Dear colleague,

The mean height of an adsorbed hydrogen atom in its vibrational ground state, and the energy of that state, can both be read from the minimum of one function, the effective potential. I shall define this function, prove that property, and derive its expansion through order $\hbar^2$. At the end you will find it worked out for a model of H on W(100).

## Premises

A particle of mass $M$ moves along one real coordinate $x$, with Hamiltonian

$$H=\frac{p^2}{2M}+V(x).$$

I take $V$ to be a polynomial with $V''(x)>0$ for all $x$. It then grows at least quadratically and has a single minimum, at $x_c$. I write $V_n$ for its $n$th derivative. The temperature is zero. Expansions are formal power series in $\hbar$ at fixed $M$ and $V$: the symbol $O(\hbar^n)$ stands for the terms from $\hbar^n$ onward, and I assume nothing about convergence.

Now let a constant force $J$, the source, act on the particle, with positive $J$ pulling toward larger $x$:

$$H_J=H-Jx.$$

The potential $V-Jx$ confines the particle for every real $J$. The spectrum is therefore discrete, and by Sturm's oscillation theorem the ground state is nondegenerate. Call its energy $E(J)$ and its mean position $X(J)=\langle x\rangle_J$. The two quantities you want are $E_0=E(0)$ and $\bar x=X(0)$.

## The Legendre transform and its minimum

The Hellmann–Feynman theorem gives

$$\frac{dE}{dJ}=-X(J). \tag{1}$$

Second-order perturbation theory in a small change of $J$ gives the next derivative. With $|n\rangle$ and $\varepsilon_n$ the eigenstates and eigenvalues of $H_J$,

$$\frac{dX}{dJ}=-\frac{d^2E}{dJ^2}=2\sum_{n\ge1}\frac{|\langle n|x|0\rangle|^2}{\varepsilon_n-\varepsilon_0}>0. \tag{2}$$

The inequality is strict because $x|0\rangle$ is not a multiple of $|0\rangle$, so at least one term is nonzero. Thus $X$ increases strictly with $J$.

It also takes every real value. Let $\psi$ be any normalised state of finite energy, with mean position $X_\psi$. The Rayleigh–Ritz principle for $H_J$ says

$$E(J)\le\langle H\rangle_\psi-JX_\psi. \tag{3}$$

The same principle for $H$ gives $E(J)=\langle H\rangle_J-JX(J)\ge E_0-JX(J)$. Together these imply $J\,[X(J)-X_\psi]\ge E_0-\langle H\rangle_\psi$. Divide by $J$ and let $J\to\pm\infty$: the upper limit of $X(J)$ is at least $X_\psi$, and the lower limit is at most $X_\psi$. Since $X_\psi$ is arbitrary, $X(J)$ is unbounded in both directions.

Each position $X$ therefore belongs to one force $J(X)$, and I define the effective potential as the Legendre transform

$$V_{\rm eff}(X)=E(J)+JX,\qquad J=J(X). \tag{4}$$

By (3), every state with mean position $X$ has $\langle H\rangle_\psi\ge V_{\rm eff}(X)$, with equality for the ground state of $H_{J(X)}$. So you can think of $V_{\rm eff}(X)$ as the least energy the particle can have when its mean position is held at $X$.

When (4) is differentiated, the terms containing $dJ/dX$ cancel by (1), leaving

$$V_{\rm eff}'(X)=J,\qquad V_{\rm eff}''(X)=\left(\frac{dX}{dJ}\right)^{-1}>0. \tag{5}$$

The effective potential is strictly convex and is stationary where $J=0$. At that point $X=\bar x$, and (4) reduces to $E_0$. Hence

$$\min_X V_{\rm eff}(X)=V_{\rm eff}(\bar x)=E_0. \tag{6}$$

No expansion has entered so far.

## The path integral about the mean position

The Feynman–Kac formula expresses the trace of the evolution operator over an imaginary time $T$ as an integral over paths of period $T$:

$$Z={\rm Tr}\,e^{-TH_J/\hbar}=\oint\mathcal Dx\;e^{-S/\hbar},\qquad S=\int_0^T d\tau\left[\frac M2\dot x^2+V(x)-Jx\right].$$

As $T\to\infty$ the ground state dominates the trace. Therefore $E(J)=-\lim(\hbar/T)\ln Z$, and the path average of $x(\tau)$ tends to $X(J)$.

Fix $X$, choose $J=J(X)$, and write $x(\tau)=X+\eta(\tau)$. By this choice the fluctuation has zero mean in the full path integral:

$$\langle\eta(\tau)\rangle=0. \tag{7}$$

Define a local frequency $\Omega(X)$, which is real and positive by the premise on $V''$, and the excess $j$ of the force over its classical value:

$$M\Omega^2=V''(X),\qquad j=J-V'(X).$$

Taylor expansion about $X$ splits the action into $S=T\,[V(X)-JX]+S_0+S_1$, where

$$S_0=\int_0^T d\tau\,\frac M2\left(\dot\eta^2+\Omega^2\eta^2\right),\qquad S_1=\int_0^T d\tau\left[-j\eta+\frac{V_3}{6}\eta^3+\frac{V_4}{24}\eta^4+\dots\right].$$

The derivatives $V_n$ are taken at $X$.

The action $S_0$ is that of a harmonic oscillator. Its path integral is $1/[2\sinh(\Omega T/2)]$, which contributes $\hbar\Omega/2$ to the energy as $T\to\infty$. I denote averages with the weight $e^{-S_0/\hbar}$ by $\langle\dots\rangle_0$. The propagator $G(\tau)=\langle\eta(\tau)\eta(0)\rangle_0$ obeys $M(-\partial_\tau^2+\Omega^2)G=\hbar\,\delta(\tau)$. For $T\to\infty$ its decaying solution is

$$G(\tau)=\int\frac{d\nu}{2\pi}\,\frac{\hbar\,e^{i\nu\tau}}{M(\nu^2+\Omega^2)}=\sigma^2e^{-\Omega|\tau|},\qquad \sigma^2=\frac{\hbar}{2M\Omega}.$$

We shall need two integrals over the whole time axis:

$$\int G\,d\tau=\frac{2\sigma^2}{\Omega}=\frac{\hbar}{M\Omega^2},\qquad \int G^3\,d\tau=\frac{2\sigma^6}{3\Omega}=\frac{\hbar^3}{12M^3\Omega^4}. \tag{8}$$

The remaining factor in $Z$ is $\langle e^{-S_1/\hbar}\rangle_0$, whose logarithm is the series of cumulants of $S_1$. The term $-JX$ in the action cancels the $+JX$ in (4), so that

$$V_{\rm eff}=V+\frac{\hbar\Omega}{2}+\lim_{T\to\infty}\frac1T\left[\langle S_1\rangle_0-\frac{\langle S_1^2\rangle_0-\langle S_1\rangle_0^2}{2\hbar}+\dots\right]. \tag{9}$$

## Counting powers of ħ

Wick's theorem evaluates each Gaussian average as a sum over pairings of the factors $\eta$. Represent each term of $S_1$ by a vertex, with one leg per factor $\eta$, and each pairing by a line $G$. By the linked-cluster theorem the cumulants consist of the connected diagrams.

Each line carries a factor $\hbar$, each vertex a factor $1/\hbar$, and the energy has one more $\hbar$ in front of $\ln Z$. A connected diagram with $I$ lines and $N$ vertices thus carries $\hbar^{I-N+1}$. The exponent $I-N+1$ is its number of independent loops, which gives the expansion its name.

The force $j$ depends on $\hbar$ too, through condition (7). At order $\hbar^0$ the mean of $\eta$ is the classical displacement, the solution of $V'(X+\eta)=J$. Because $V'$ increases strictly, this displacement vanishes just when $j=0$. Hence $j=O(\hbar)$.

To list the terms we need, note that $\eta$ scales as $\hbar^{1/2}$. In $S_1/\hbar$ the vertex $V_n$ then has weight $\hbar^{n/2-1}$, and the vertex $j$ has weight $\hbar^{1/2}$. Gaussian averages of an odd number of factors vanish, so half-integer powers drop out. The order $\hbar^2$ of (9) comes from one quartic vertex, or from two vertices each of which is linear or cubic. All other terms are $O(\hbar^3)$.

## The two-loop terms

Four factors $\eta$ at the same time can be paired in three ways, so $\langle\eta^4\rangle_0=3\sigma^4$. The quartic vertex contributes

$$\frac{V_4}{24}\,3\sigma^4=\frac{\hbar^2V_4}{32M^2\Omega^2}. \tag{10}$$

For the linear and cubic vertices it helps to regroup:

$$-j\eta+\frac{V_3}{6}\eta^3=b\,\eta+\frac{V_3}{6}A,\qquad A=\eta^3-3\sigma^2\eta,\qquad b=\frac{V_3\sigma^2}{2}-j.$$

Counting pairings gives $\langle\eta^3(\tau)\eta(0)\rangle_0=3\sigma^2G$ and $\langle\eta^3(\tau)\eta^3(0)\rangle_0=9\sigma^4G+6G^3$. In the second average, nine pairings join the two times by one line and six join them by three lines. It follows that

$$\langle A(\tau)\eta(0)\rangle_0=0,\qquad \langle A(\tau)A(0)\rangle_0=6G^3+(9-18+9)\,\sigma^4G=6G^3.$$

The second cumulant in (9) is a double time integral of a function of the time difference. One integration cancels the factor $1/T$, and (8) does the other:

$$-\frac1{2\hbar}\int d\tau\left[b^2G+\frac{V_3^2}{36}\,6G^3\right]=-\frac{b^2}{2M\Omega^2}-\frac{\hbar^2V_3^2}{144M^3\Omega^4}. \tag{11}$$

It remains to fix $b$. Expanding $e^{-S_1/\hbar}$ to first order in the average of $\eta$ gives

$$\langle\eta(0)\rangle=-\frac b\hbar\int G\,d\tau+O(\hbar^2)=-\frac{b}{M\Omega^2}+O(\hbar^2).$$

Condition (7) therefore requires $b=O(\hbar^2)$, that is,

$$j=\frac{\hbar V_3}{4M\Omega}+O(\hbar^2). \tag{12}$$

The term $b^2$ in (11) is then $O(\hbar^4)$ and drops out at our order. Adding (10) and the rest of (11) in (9) gives the result:

$$\boxed{V_{\rm eff}(X)=V(X)+\frac{\hbar\Omega}{2}+\hbar^2\left[\frac{V''''(X)}{32M^2\Omega^2}-\frac{V'''(X)^2}{144M^3\Omega^4}\right]+O(\hbar^3)} \tag{13}$$

Here $M\Omega^2=V''(X)$, so the frequency changes with $X$. Differentiating this relation gives $\Omega'=V_3/(2M\Omega)$. The slope of (13) is thus $V'+\hbar V_3/(4M\Omega)+O(\hbar^2)$, which by (12) equals $J$, as (5) demands.

## Why only one-particle-irreducible diagrams remain

The cancellation of $b$ extends to every order. Call a line a bridge if cutting it splits the diagram in two. A connected diagram without a bridge is called one-particle irreducible. The two diagrams kept in (13) are of this kind: one quartic vertex closed by two loops, and two cubic vertices joined by three lines.

Take any connected diagram of (9) and cut all its $B$ bridges. It falls into $P$ irreducible pieces, where a lone vertex counts as a piece. The pieces and bridges form a tree, since a bridge cannot lie on a closed circuit, and so $P-B=1$. Multiplying each diagram by $P-B$ therefore changes nothing. The sum of all connected diagrams equals the sum with one piece marked in every possible way, minus the sum with one bridge marked in every possible way.

Wick's theorem includes all pairings. Whatever hangs on one end of a marked bridge is therefore summed, independently of the rest, over all connected diagrams with one external line. With the bridge included, that sum is $\langle\eta\rangle$, which vanishes by (7). So the sum with a marked bridge is zero.

By the same argument, each bridge leaving a marked piece supplies a factor $\langle\eta\rangle=0$. The surviving terms are those in which the marked piece has no bridge and is the whole diagram. The vertex $j$ has a single leg, which is necessarily a bridge, so it does not appear in them.

Thus only one-particle-irreducible diagrams contribute to $V_{\rm eff}$ beyond $V+\hbar\Omega/2$. The term of order $\hbar^L$, for $L\ge2$, is the sum of those with $L$ loops, built from $G$ and the vertices $V_3,V_4,\dots$ at $X$.

## Ground energy and mean position

Write (13) as $V+\hbar U_1+\hbar^2U_2+O(\hbar^3)$. Using $\Omega'=V_3/(2M\Omega)$ again, we have

$$U_1'=\frac{V_3}{4M\Omega},\qquad U_1''=\frac{V_4}{4M\Omega}-\frac{V_3^2}{8M^2\Omega^3},$$

$$U_2'=\frac{V_5}{32M^2\Omega^2}-\frac{13V_3V_4}{288M^3\Omega^4}+\frac{V_3^3}{72M^4\Omega^6}.$$

According to (6) we must solve $V_{\rm eff}'(\bar x)=0$. Put $\bar x=x_c+\hbar d_1+\hbar^2d_2+O(\hbar^3)$ and $\omega=\Omega(x_c)$. For the rest of this section all derivatives are taken at $x_c$, where $V'=0$. The orders $\hbar$ and $\hbar^2$ of the condition are

$$M\omega^2d_1+U_1'=0,\qquad M\omega^2d_2+\tfrac12V_3d_1^2+U_1''d_1+U_2'=0.$$

Solving them in turn gives

$$d_1=-\frac{V_3}{4M^2\omega^3},\qquad d_2=-\frac{V_5}{32M^3\omega^4}+\frac{31V_3V_4}{288M^4\omega^6}-\frac{11V_3^3}{144M^5\omega^8}. \tag{14}$$

At leading order the particle moves toward the side on which the zero-point energy $\hbar\Omega/2$ falls.

Now insert $\bar x$ into (13). At order $\hbar^2$ the displacement adds $\tfrac12M\omega^2d_1^2+U_1'd_1=-V_3^2/(32M^3\omega^4)$ to $U_2$. Since $1/144+1/32=11/288$,

$$E_0=V(x_c)+\frac{\hbar\omega}{2}+\hbar^2\left[\frac{V_4}{32M^2\omega^2}-\frac{11V_3^2}{288M^3\omega^4}\right]+O(\hbar^3). \tag{15}$$

You can check this with Rayleigh–Schrödinger theory about the oscillator at $x_c$. The quartic term gives (10) in first order. The cubic term has the matrix elements $\langle1|\eta^3|0\rangle=3\sigma^3$ and $\langle3|\eta^3|0\rangle=\sqrt6\,\sigma^3$, so in second order it gives

$$-\frac{V_3^2\sigma^6}{36}\left(\frac{9}{\hbar\omega}+\frac{6}{3\hbar\omega}\right)=-\frac{\hbar^2V_3^2}{M^3\omega^4}\left(\frac1{32}+\frac1{144}\right).$$

The $1/144$, from the third excited state, is the irreducible diagram in (13). The $1/32$, from the first excited state, is the reducible diagram given by the $b^2$ term of (11) at $j=0$. It is absent from $V_{\rm eff}$ and is recovered by moving to the minimum.

## A model of the H adsorption height on W(100)

Let $x$ be the height of the atom above the outermost tungsten plane. I assume a rigid substrate, no lateral motion, and the model potential

$$V=\frac{k}{a^2}\,v(y),\qquad v(y)=\frac{y^2}{2}-\frac{y^3}{2}+\frac{7y^4}{24},\qquad y=a(x-x_c).$$

The polynomial $v$ is the Taylor expansion of the Morse form $\tfrac12(1-e^{-y})^2$ through fourth order. The assumed parameters are a force constant $k$ = 4 eV/Å², an inverse length $a$ = 1 Å⁻¹ and a classical height $x_c$ = 1.2 Å. All results below belong to this model and are not properties of the real surface. The mass of H is 1.008 amu.

The curvature is $V''=k\,s(y)$ with $s=1-3y+\tfrac72y^2$. The least value of $s$ is $5/14$, at $y=3/7$, so the convexity premise holds. The higher derivatives are $V_3=ka(7y-3)$, $V_4=7ka^2$ and $V_5=0$. With $\omega=\sqrt{k/M}$ and the dimensionless parameter $g=\hbar a^2/(M\omega)$, equation (13) through two loops becomes

$$\frac{V_{\rm eff}}{\hbar\omega}=\frac{v}{g}+\frac{\sqrt s}{2}+g\left[\frac{7}{32s}-\frac{(7y-3)^2}{144s^2}\right]. \tag{16}$$

To the same order, (14) and (15) become

$$\bar x-x_c=\frac1a\left(\frac{3g}{4}-\frac{19g^2}{96}\right),\qquad E_0=\hbar\omega\left(\frac12-\frac g8\right). \tag{17}$$

For H the model has $\hbar\omega$ = 128.8 meV and $g$ = 0.0322.

For a comparison that does not expand in $\hbar$, set $q=y/\sqrt g=(c+c^\dagger)/\sqrt2$, with $c$ the oscillator's lowering operator. Then

$$\frac{H_J}{\hbar\omega}=c^\dagger c+\frac12-\frac{\sqrt g}{2}q^3+\frac{7g}{24}q^4-\frac{J\sqrt g}{a\hbar\omega}\,q.$$

I diagonalise this in the lowest 30 oscillator states, take $X$ from (1) and form the transform (4). The table compares it with the successive partial sums of (16) at the same $X$. Energies are in meV, measured from the bottom of the well.

| $J$ (eV/Å) | $X-x_c$ (Å) | $V$ | Through one loop | Through two loops | Diagonalisation |
|---|---|---|---|---|---|
| −0.4 | -0.0678 | 9.853 | 80.971 | 81.481 | 81.485 |
| 0 | 0.0238 | 1.108 | 63.228 | 63.936 | 63.939 |
| +0.4 | 0.1478 | 37.791 | 89.028 | 90.184 | 90.167 |

In each row the difference left after two loops is less than a twentieth of the two-loop term.

The minimum can be found from the series (17) or by minimising (16) numerically. The two procedures differ by terms of order $\hbar^3$.

| Method | $E_0$ (meV) | $\bar x-x_c$ (Å) |
|---|---|---|
| Series through order $\hbar$ | 64.397 | 0.02415 |
| Series through order $\hbar^2$, eq. (17) | 63.879 | 0.02394 |
| Minimum of (16) | 63.936 | 0.02381 |
| Diagonalisation at $J=0$ | 63.939 | 0.02382 |

The displacement decides the sign of the anharmonic correction to the energy. At the classical height the two-loop term is $5g\hbar\omega/32$, which raises the energy by 0.648 meV. Moving to the minimum lowers it by $9g\hbar\omega/32$, or 1.17 meV, and the sum is the negative correction $-g\hbar\omega/8$ in (17).

How does a positive two-loop term leave the ground energy below the harmonic value $\hbar\omega/2$? The figure shows (16) for H, at $g$ = 0.0322, through one and through two loops, beside the classical well raised by the constant $\hbar\omega/2$. The two-loop curve lies above $\hbar\omega/2$ at the classical height, but the local zero-point energy falls outward and carries it below that value, to a minimum of 63.936 meV at $X-x_c$ = 0.0238 Å, where it meets the point from the diagonalisation.

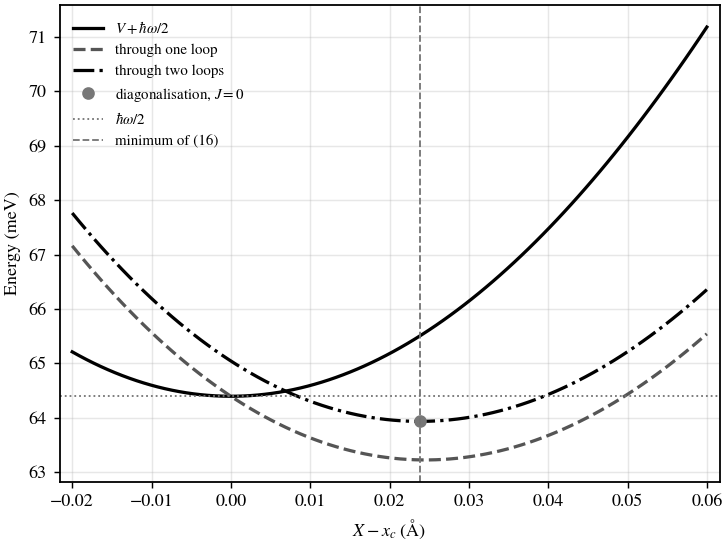

The minimum of (16) puts the H atom of this model at a mean height of 1.224 Å, above the classical 1.2 Å. Since $g\propto M^{-1/2}$ at fixed potential, the height depends on the isotope: if you replace H by deuterium, of mass 2.014 amu, in the same well, (17) lowers the mean height by 0.0070 Å.

Yours,
your colleague in theory